# Back-to-back diffuse layers at a liquid–liquid interface

## Problem

Aqueous LiCl (phase w, $x<0$) meets a tetraphenylborate salt Q⁺B⁻ in 1,2-dichloroethane (phase o, $x>0$). All results refer to the following model.

- Each solvent is a uniform dielectric filling its half-space, with assumed relative permittivities $\varepsilon_w$ = 80 and $\varepsilon_o$ = 10.
- The salts are fully dissociated into monovalent point ions, which form ideal solutions in the mean potential $\phi(x)$. No other ions are present.
- The plane $x=0$ carries no adsorbed charge and no dipole layer, so $\phi$ and $\varepsilon\,d\phi/dx$ are continuous there.

The temperature is 300 K. The bulk concentrations are $c_w$ = 10 mol/m³ and $c_o$ = 10 mol/m³. Let $\Delta\phi=\phi_w-\phi_o$ be the difference of the bulk potentials and $\sigma$ the charge per area on the aqueous side.

**(a)** No ion crosses the interface, and $\Delta\phi$ is imposed. Derive $\sigma(\Delta\phi)$. Find $\sigma$ and the potential drop in each phase at $\Delta\phi$ = 100 mV.

**(b)** Find the differential capacitance per area, $C=d\sigma/d\Delta\phi$, at zero charge and at this potential.

**(c)** Now LiCl is omitted and QB partitions freely, its equilibrium organic concentration being $c_o$ as above. The assumed standard Gibbs energies of transfer from w to o (concentration scale) are $\Delta G_+$ = −20 kJ/mol for Q⁺ and $\Delta G_-$ = −30 kJ/mol for B⁻. Find $\Delta\phi$, the aqueous concentration and $\sigma$.

## Solution

### (a) Charge and division of the potential

Write $V_T=k_BT/e=RT/F$ = 25.9 mV. In phase $j$ put $u=(\phi-\phi_j)/V_T$. The ion densities are $N_Ac_je^{\mp u}$, and Poisson's equation becomes

$$u''=\kappa_j^2\sinh u,\qquad \kappa_j^2=\frac{2e^2N_Ac_j}{\varepsilon_0\varepsilon_jk_BT}.$$

Multiply by $u'$ and integrate from the bulk, where $u=u'=0$:

$$u'^2=4\kappa_j^2\sinh^2(u/2).$$

Decay into the bulk selects $u'=+2\kappa_w\sinh(u/2)$ in w and $u'=-2\kappa_o\sinh(u/2)$ in o.

Define the reduced drops $y_w=[\phi_w-\phi(0)]/V_T$ and $y_o=[\phi(0)-\phi_o]/V_T$, with sum $y=\Delta\phi/V_T$. Gauss's law gives $\sigma=-\varepsilon_0\varepsilon_j\phi'(0)$ on either side. With $A_j=\varepsilon_j\kappa_j$,

$$\sigma=2\varepsilon_0V_TA_w\sinh\frac{y_w}{2}=2\varepsilon_0V_TA_o\sinh\frac{y_o}{2}.\tag{1}$$

The phase with the smaller $A_j$ therefore takes the larger drop. Insert $y_o=y-y_w$ and expand the hyperbolic sine:

$$\tanh\frac{y_w}{2}=\frac{A_o\sinh(y/2)}{A_w+A_o\cosh(y/2)},\qquad y_w=\ln\frac{A_w+A_oe^{y/2}}{A_w+A_oe^{-y/2}}.\tag{2}$$

Use $\sinh a=\tanh a/\sqrt{1-\tanh^2a}$ together with

$$[A_w+A_o\cosh(y/2)]^2-A_o^2\sinh^2(y/2)=A_w^2+A_o^2+2A_wA_o\cosh(y/2).$$

Equation (1) turns into the Verwey–Niessen relation

$$\boxed{\sigma=\frac{2\varepsilon_0V_T\,A_wA_o\sinh(y/2)}{\sqrt{A_w^2+A_o^2+2A_wA_o\cosh(y/2)}}}\tag{3}$$

Zero charge lies at $\Delta\phi=0$. At the imposed potential $y$ = 3.87, and (2) gives the drops:

| Quantity | Phase w | Phase o |
|---|---|---|
| Debye length $1/\kappa_j$ (nm) | 3.08 | 1.09 |
| $A_j$ (nm⁻¹) | 26.0 | 9.18 |
| $y_j$ | 1.19 | 2.68 |
| Drop $V_Ty_j$ (mV) | 30.7 | 69.3 |

The square root in (3) is 49.4 nm⁻¹, so $\sigma$ = **0.00748 C/m²**. The organic side carries $-\sigma$ and takes the larger drop.

### (b) Capacitance

Differentiate (1) with respect to each drop:

$$C_j=\frac{1}{V_T}\frac{d\sigma}{dy_j}=\varepsilon_0A_j\cosh\frac{y_j}{2}.$$

The drops add at a common $\sigma$, so $d\Delta\phi/d\sigma$ is a sum:

$$\frac1C=\frac1{C_w}+\frac1{C_o}.\tag{4}$$

| $\Delta\phi$ (mV) | $C_w$ (F/m²) | $C_o$ (F/m²) | $C$ (F/m²) |
|---|---|---|---|
| 0 | 0.230 | 0.0813 | **0.0601** |
| 100 | 0.272 | 0.166 | **0.103** |

Both $C_j$ grow with $|\sigma|$, so $C$ has its minimum at zero charge.

Near zero charge the total $C$ lies just below $C_o$, because the smaller of two capacitances in series controls the result. The plot shows $C_w$, $C_o$ and $C$ against $\Delta\phi$ for $c_w$ = 10 mol/m³, $c_o$ = 10 mol/m³ and $T$ = 300 K. As $|\Delta\phi|$ grows, $C_w$ and $C_o$ approach each other, so by (4) $C$ tends to half of either.

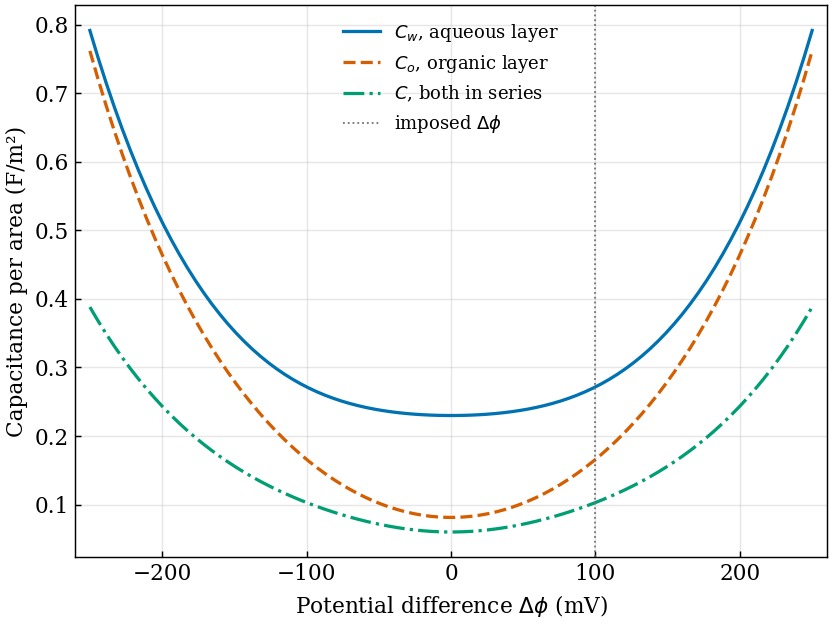

### (c) A single partitioned salt

An ion of charge number $z_i$ has the same electrochemical potential, $\mu_i^\circ+RT\ln(c_i/c^\circ)+z_iF\phi$, in both bulk phases. With $\Delta G_i=\mu_{i,o}^\circ-\mu_{i,w}^\circ$ and the standard transfer potential $\Delta\phi_i^\circ=\Delta G_i/(z_iF)$,

$$\frac{c_{i,o}}{c_{i,w}}=\exp\frac{z_i(\Delta\phi-\Delta\phi_i^\circ)}{V_T}.$$

Each bulk phase is neutral, so cation and anion share one ratio $K=c_o/c_w$. Equating the exponents gives $\Delta\phi-\Delta\phi_+^\circ=-(\Delta\phi-\Delta\phi_-^\circ)$, hence

$$\Delta\phi=\frac{\Delta\phi_+^\circ+\Delta\phi_-^\circ}{2},\qquad K=\exp\left(-\frac{\Delta G_++\Delta G_-}{2RT}\right).\tag{5}$$

In these ideal solutions neither quantity depends on concentration.

Here $\Delta\phi_+^\circ$ = −207 mV and $\Delta\phi_-^\circ$ = 311 mV, so $\Delta\phi$ = **51.8 mV**. The aqueous side is positive because the anion has the more negative transfer energy. The partition ratio is $K$ = 2.25 × 10⁴, which leaves $c_w$ = **4.44 × 10⁻⁴ mol/m³**.

The ions still follow Boltzmann distributions within each phase, so (2) and (3) apply, now with $A_w$ = 0.173 nm⁻¹ and $y$ = 2.00. They give $\sigma$ = **9.07 × 10⁻⁵ C/m²**. Since now $A_w<A_o$, the aqueous phase takes the larger drop, 50.7 mV.

At fixed $K$ both $A_j$ scale as $\sqrt{c_o}$. By (2) the two drops are then independent of concentration, and by (3) $\sigma\propto\sqrt{c_o}$.